\section*{Runaway thickness from diamine retained in a polyamide film}

I grow a model polyamide film by molecular layer deposition. One cycle is a diamine dose, a purge, a diacyl chloride dose and a second purge. I write $h_n$ for the thickness at the end of cycle $n$, with $h_0=0$ on the bare substrate. Doses, purges and temperature stay the same throughout. All thickness readings in these notes are constructed for the model film.

By the \emph{surface saturation value} I mean the thickness that one cycle adds through completed reactions at the outer surface. I want this value, and I want to predict the thickness of a film of 20 cycles.

\section*{Wrong attempt: late growth taken as surface saturation}

\textbf{This attempt is wrong, and so are both of its answers.} I mark the quantities it produces with a hat.

I start from a thick film, which reads 68.0 nm after 60 cycles and 96.0 nm after 80 cycles. The mean increment between these readings is
\begin{equation}
g=\frac{h_{80}-h_{60}}{80-60}=1.40\ \mathrm{nm}.
\label{eq:late}
\end{equation}
Further readings in this interval lie on a straight line, so each cycle adds the same thickness. I argue that an increment which has stopped changing is a saturated one, and that a saturated increment belongs to the surface:
\begin{equation}
\hat a=g=1.40\ \mathrm{nm}.
\label{eq:slip}
\end{equation}
If every cycle adds $\hat a$ from the first one on, then
\begin{equation}
\hat h_n=\hat a\,n,\qquad \hat h_{20}=28\ \mathrm{nm}.
\label{eq:wrongh}
\end{equation}
I also turn $\hat a$ into a count of repeat units. With an assumed volume $v=0.25$ nm$^3$ per repeat unit, the surface would add $\hat a/v=5.60$ units per nm$^2$ in each cycle.

\section*{The symptom}

I grow two thinner films with the same recipe. They read 5.0 nm after 10 cycles and 13.2 nm after 20 cycles. The second reading contradicts the 28 nm of (\ref{eq:wrongh}).

The thick film already carried a warning. Extended back to zero cycles, its straight line ends 16 nm below zero thickness, whereas (\ref{eq:wrongh}) requires a line through the origin.

I first try to save the attempt with a delayed start: no growth for a while, then $\hat a$ per cycle. The late line would require a delay of 11.4 cycles. The film of 10 cycles would then still be bare, but it reads 5.0 nm. A delay of this kind is therefore excluded.

The mean increments are 0.500 nm per cycle over the first 10 cycles, 0.820 nm over the next 10, and 1.40 nm in the thick film. The increment rises with the thickness already present, as it would if the film itself took part in the growth.

\section*{The faulty line}

The fault is (\ref{eq:slip}). Equation (\ref{eq:late}) is a correct statement about the total increment of a thick film. Equation (\ref{eq:slip}) assigns all of it to the surface, and constancy from cycle to cycle doesn't justify that. A film that takes up diamine to a fixed depth also adds a constant amount per cycle once it is thicker than that depth. I now assume such an uptake and count the retained diamine separately.

\section*{Mended derivation}

I use these premises:
\begin{itemize}
\item Completed surface reactions add a thickness $a$ per cycle, the same on the substrate as on the film.
\item After the first purge, the film retains diamine at a uniform number density $c$ down to a depth $L$. A film thinner than $L$ retains it throughout.
\item The diacyl chloride dose converts each retained diamine into one repeat unit of volume $v$. The hydrogen chloride formed leaves the film, and no unreacted monomer is carried into the next cycle.
\item The film area is fixed, so added volume appears as added thickness. New material takes up diamine as the old material does, and $c$, $L$ and $v$ stay constant.
\end{itemize}

On an area $A$, a film of thickness $h_n$ retains $cA\min(h_n,L)$ diamine molecules. Their conversion adds the volume $vcA\min(h_n,L)$. Dividing by $A$ and defining the pure number $b=cv$, I get
\begin{equation}
h_{n+1}=h_n+a+b\min(h_n,L).
\label{eq:rec}
\end{equation}

\textbf{Film thinner than the diamine depth.} While $h_n\le L$, equation (\ref{eq:rec}) reads $h_{n+1}=(1+b)h_n+a$. Adding $a/b$ to both sides gives
\begin{equation}
h_{n+1}+\frac ab=(1+b)\left(h_n+\frac ab\right).
\end{equation}
The bracket grows by the factor $1+b$ in each cycle and starts at $a/b$. Hence
\begin{equation}
h_n=\frac ab\left[(1+b)^n-1\right].
\label{eq:run}
\end{equation}
The increment of the next cycle is $a+bh_n=a(1+b)^n$. It starts at $a$ and grows geometrically, which is the runaway. For $b\to0$, equation (\ref{eq:run}) becomes $h_n=an$, the law for growth at the surface alone.

\textbf{Film thicker than the diamine depth.} Let $m$ be the first cycle number with $h_m\ge L$. Equation (\ref{eq:run}) holds up to and including $n=m$, because the step to $h_m$ starts from a film thinner than $L$. From then on the increment is constant:
\begin{equation}
g=a+bL,\qquad h_n=h_m+g(n-m)\quad(n\ge m).
\label{eq:lin}
\end{equation}
The condition $h_m\ge L$ means $(1+b)^m\ge 1+bL/a=g/a$. So $m$ is the smallest whole number that satisfies
\begin{equation}
m\ge\frac{\ln(g/a)}{\ln(1+b)}.
\label{eq:m}
\end{equation}
The late increment thus contains the surface part $a$ and the retained part $bL$. The slip was to call their sum $a$.

\section*{Separating the two parts}

I take the two thin films to lie in the accelerating stage and check this afterwards. Equation (\ref{eq:run}) gives the ratio of their thicknesses as
\begin{equation}
\rho=\frac{h_{20}}{h_{10}}=\frac{(1+b)^{20}-1}{(1+b)^{10}-1}=(1+b)^{10}+1.
\end{equation}
The surface increment has cancelled, so $b$ follows from $\rho$, and $a$ then follows from $h_{10}$:
\begin{equation}
b=(\rho-1)^{1/10}-1,\qquad a=\frac{b\,h_{10}}{\rho-2}.
\end{equation}
The readings give $b=0.0507$ and
\begin{equation}
a=0.396\ \mathrm{nm}.
\end{equation}
This is the surface saturation value I was looking for. The late increment then fixes the depth,
\begin{equation}
L=\frac{g-a}{b}=19.8\ \mathrm{nm}.
\end{equation}
The film of 20 cycles is thinner than this, so the thin films do lie in the accelerating stage. Equation (\ref{eq:m}) puts the change to constant growth at $m=26$, where $h_m=20.5$ nm.

I have used the two thin readings and the difference of the two thick ones. The absolute thickness of the thick film is still free to test the result. Equation (\ref{eq:lin}) predicts 68.1 nm after 60 cycles, and the reading is 68.0 nm. The negative intercept is now explained as well: it is the growth that the early, thin film lacked compared with a film already thicker than $L$.

To test the mended growth law against the readings, I plot $h_n$ from (\ref{eq:run}) and (\ref{eq:lin}) against the cycle number, with $a=0.396$ nm, $b=0.0507$ and $L=19.8$ nm held fixed, together with the wrong law (\ref{eq:wrongh}). The mended curve bends upwards until $m=26$ and then runs straight, passing close to all four readings. The wrong line has the same late slope but lies above them all.

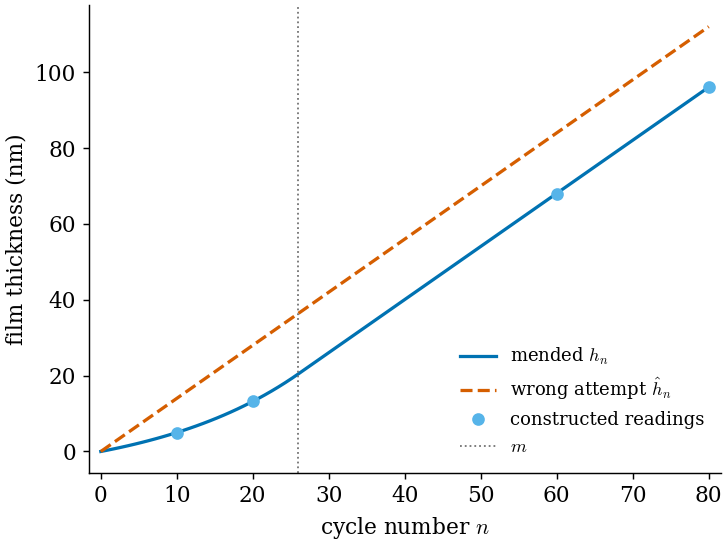

\section*{Size of the error}

\textbf{Surface value.} The slip overstates the surface saturation value by the factor
\begin{equation}
\frac{\hat a}{a}=1+\frac{bL}{a}=3.53.
\end{equation}
The count of repeat units is wrong by the same factor. With the assumed $v$, the surface adds 1.58 units per nm$^2$ and cycle. In the thick film, retained diamine adds another 4.02 units per nm$^2$, from a retained density $c=b/v=0.203$ nm$^{-3}$.

\textbf{Thickness.} For 20 cycles the attempt gave 28 nm against a reading of 13.2 nm, too much by a factor of 2.12. For other cycle numbers I define $E_n=gn-h_n$. Equation (\ref{eq:rec}) gives
\begin{equation}
E_{n+1}-E_n=b\left[L-\min(h_n,L)\right]\ge0.
\end{equation}
The absolute error grows while the film is thinner than $L$ and then stays at $gm-h_m=15.9$ nm. The relative error $E_n/h_n$ is largest after the first cycle, because the mean increment $h_n/n$ never falls as $n$ rises. It tends to zero for large $n$, where $E_n$ is fixed and $h_n$ keeps growing. A thick film therefore hides the slip, and a thin film exposes it.

\textbf{Cycle count.} Suppose I need at least 10 nm. The attempt prescribes 8 cycles, which by (\ref{eq:run}) deliver 3.79 nm. Solving (\ref{eq:run}) for $n$ and rounding up gives 17 cycles.

\section*{What I now test before I call a value saturated}

Constancy in $n$ is no test of saturation, since (\ref{eq:lin}) gives it for any fixed $L$. If a longer diamine dose carries the diamine deeper by an assumed 5 nm at the same $c$, the increment of the thick film rises by $b\,\Delta L=0.254$ nm, while $a$ stays as it was.

Constancy in dose time doesn't settle the matter either. In a film thinner than $L$, the increment is $a+bh_n$. A greater depth leaves it unchanged at fixed $c$, yet it still contains the retained part $bh_n$.

The test that separates the parts is the dependence on thickness. I plot the increment $h_{n+1}-h_n$ against $h_n$. Under the premises above, the plot rises with slope $b$ up to $h_n=L$ and is flat beyond. Its intercept at $h_n=0$ is $a$, and its plateau is $a+bL$. I read the surface saturation value from the intercept.